# Which change speeds up a diffusion-limited cracking bead?

Cumene cracks inside a porous silica-alumina bead. One condition is changed at a time. Does the cracking rate per unit bead volume rise or fall, and by what factor? At each **Predict** prompt, commit to a sign and a range before reading on.

## The model

The bead is isothermal and uniform, and cracking is irreversible and first order in cumene.

- $c$ is the cumene concentration in the pore gas, and $c_s$ is its value at the outer surface.
- $k$ is defined so that $kc$ is the amount cracked per bead volume and time.
- $D_e$ is the Fick diffusivity referred to the total cross-section of the porous solid.
- $L$ is the radius of a sphere or long cylinder, or the half-thickness of a slab open on both faces. Concentration varies along this one coordinate alone.

With $x=r/L$, $u=c/c_s$ and $\phi=L\sqrt{k/D_e}$, the steady balance is

$$u''+\frac{s}{x}u'=\phi^2u,\qquad u(1)=1,\quad u'(0)=0,$$

where $s=0,1,2$ for slab, cylinder and sphere. The effectiveness factor $\eta$ is the mean rate divided by the rate at $c=c_s$ throughout.

**Predict:** can $\eta$ be found from the slope at the surface alone?

Yes. Multiply the balance by $x^s$ and integrate from 0 to 1:

$$\eta=(s+1)\int_0^1x^su\,dx=\frac{(s+1)\,u'(1)}{\phi^2}.$$

The regular solutions then give the three results:

| Shape | $u(x)$ | $\eta$ | Large $\phi$ |
|---|---|---|---|
| Slab | $\cosh(\phi x)/\cosh\phi$ | $\tanh\phi/\phi$ | $1/\phi$ |
| Cylinder | $I_0(\phi x)/I_0(\phi)$ | $2I_1(\phi)/[\phi I_0(\phi)]$ | $2/\phi$ |
| Sphere | $\sinh(\phi x)/(x\sinh\phi)$ | $(3/\phi^2)(\phi\coth\phi-1)$ | $3/\phi$ |

Here $I_0$ and $I_1$ are modified Bessel functions. For all three shapes $\eta\to1$ as $\phi\to0$. The rate per volume is $r=\eta kc_s$.

## A rule for predicting

**Predict:** if $\phi$ of a sphere grows, can $\eta$ fall by a larger factor than $\phi$ rises?

It cannot. Two steps show this.

First, at fixed $0<x<1$,

$$\frac{\partial\ln u}{\partial\phi}=x\coth(\phi x)-\coth\phi=\frac{g(\phi x)-g(\phi)}{\phi},\qquad g(z)=z\coth z.$$

Since $g'(z)=(\sinh2z-2z)/(2\sinh^2z)>0$, this derivative is negative. The concentration inside falls with $\phi$, and so does $\eta$.

Second, the product $\phi\eta$ rises, because $\sinh\phi>\phi$ in

$$\frac{d(\phi\eta)}{d\phi}=3\left(\frac1{\phi^2}-\frac1{\sinh^2\phi}\right)>0.$$

Hence, for $\phi'>\phi$,

$$\boxed{\frac{\phi}{\phi'}<\frac{\eta'}{\eta}<1}$$

## The starting bead

The assumed parameters are $L=$ 2 mm, $D_e=$ 1 mm²/s and $k=$ 4 s⁻¹ at 700 K. They give $\phi=$ 4.00 and $\eta=$ 0.563. The numbers below belong to this model bead.

## Change 1: halve the radius

The total bead volume, $k$, $D_e$ and $c_s$ stay fixed.

**Predict:** what are the sign and the limits of the effect?

*Reasoning.* Halving $L$ halves $\phi$, so $\eta$ rises. By the boxed rule, the rate factor lies between 1 and 2.

*Calculation.* Now $\phi=$ 2.00 and $\eta=$ 0.806. The rate is multiplied by 1.43.

## Change 2: double the diffusivity

Return to the original radius and double $D_e$ at fixed $k$.

**Predict:** is this as effective as halving the radius?

*Reasoning.* The diffusivity enters $\phi$ through a square root, so $\phi$ falls by $\sqrt2$. The rate rises by a factor between 1 and $\sqrt2$. Because $\phi$ remains larger than in Change 1, the gain is smaller.

*Calculation.* Now $\phi=$ 2.83 and $\eta=$ 0.693. The rate is multiplied by 1.23.

## Change 3: raise the temperature

Heat the original bead from 700 K to 720 K while holding $c_s$ constant. Let $k$ follow the Arrhenius law with an assumed activation energy $E=$ 100 kJ/mol. Let transport be Knudsen diffusion in unchanged pores, so that $D_e\propto\sqrt T$.

**Predict:** does the rate grow as strongly as $k$?

*Reasoning.* Write $a=k'/k$ and $b=D_e'/D_e$. Here $a=$ 1.61 and $b=$ 1.014, so $\phi$ grows by $\sqrt{a/b}$ and $\eta$ falls. Multiplying the boxed rule by $a$ gives

$$\sqrt{ab}<\frac{r'}{r}<a.$$

The rate rises, but by less than $k$ does. Define the apparent activation energy over this interval, with gas constant $R$, as

$$E_{\rm app}=\frac{R\ln(r'/r)}{1/T-1/T'}.$$

Since $b>1$, the lower bound exceeds $\sqrt a$, and therefore $E/2<E_{\rm app}<E$.

*Calculation.* Now $\phi=$ 5.04 and $\eta=$ 0.477. The rate is multiplied by 1.37, which corresponds to $E_{\rm app}=$ 65.3 kJ/mol.

## Change 4: change the shape

Form the same porous solid into a long cylinder whose radius equals the original bead radius. Then try a slab whose half-thickness equals that radius. The values of $k$, $D_e$, $c_s$ and $\phi$ are those of the starting bead.

**Predict:** which shape has the lowest rate per volume?

*Reasoning.* The outer area per volume is $(s+1)/L$, so the slab offers the least area for entry. At small $\phi$ the shapes have equal rates. At large $\phi$ the asymptotes make the cylinder's rate $2/3$ and the slab's rate $1/3$ of the sphere's. These limits suggest a fall for both shapes, with the larger fall for the slab.

*Calculation.* The cylinder has $\eta=$ 0.432 and the slab has $\eta=$ 0.250. Relative to the sphere, their rates are multiplied by 0.767 and 0.444. Both factors lie between their two limits.

The cylinder and the slab are each compared with a sphere of the same $L$, $k$, $D_e$ and $c_s$, through the ratio of their rates per volume as $\phi$ varies. Both ratios start near 1 at small $\phi$ and fall towards $2/3$ and $1/3$, with the slab always below the cylinder. At the starting bead's $\phi=$ 4.00, most of the fall has taken place, but neither ratio has reached its lower limit.

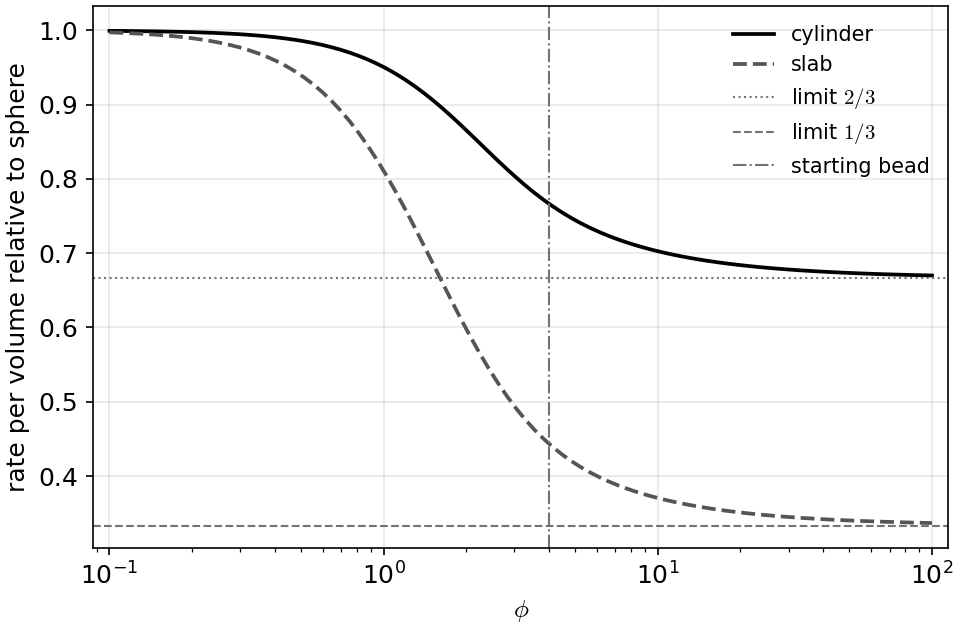

## Change 5: double the surface concentration

Return to the original bead and double $c_s$.

**Predict:** does a richer gas relieve the diffusion limitation?

*Reasoning.* The balance for $u$ contains $\phi$ but not $c_s$. Doubling $c_s$ doubles the concentration everywhere in the bead and leaves $\eta$ unchanged.

*Calculation.* The effectiveness factor stays at 0.563, and $r=\eta kc_s$ is multiplied by 2.

## Check your predictions

| Change to the starting bead | $\phi$ | $\eta$ | Rate factor |
|---|---:|---:|---:|
| Radius halved | 2.00 | 0.806 | 1.43 |
| Diffusivity doubled | 2.83 | 0.693 | 1.23 |
| Temperature raised | 5.04 | 0.477 | 1.37 |
| Cylinder of equal radius | 4.00 | 0.432 | 0.767 |
| Slab of equal half-thickness | 4.00 | 0.250 | 0.444 |
| Surface concentration doubled | 4.00 | 0.563 | 2 |

The temperature row shows why $\eta$ and the rate must be predicted separately: $\eta$ falls while $\eta k$ rises.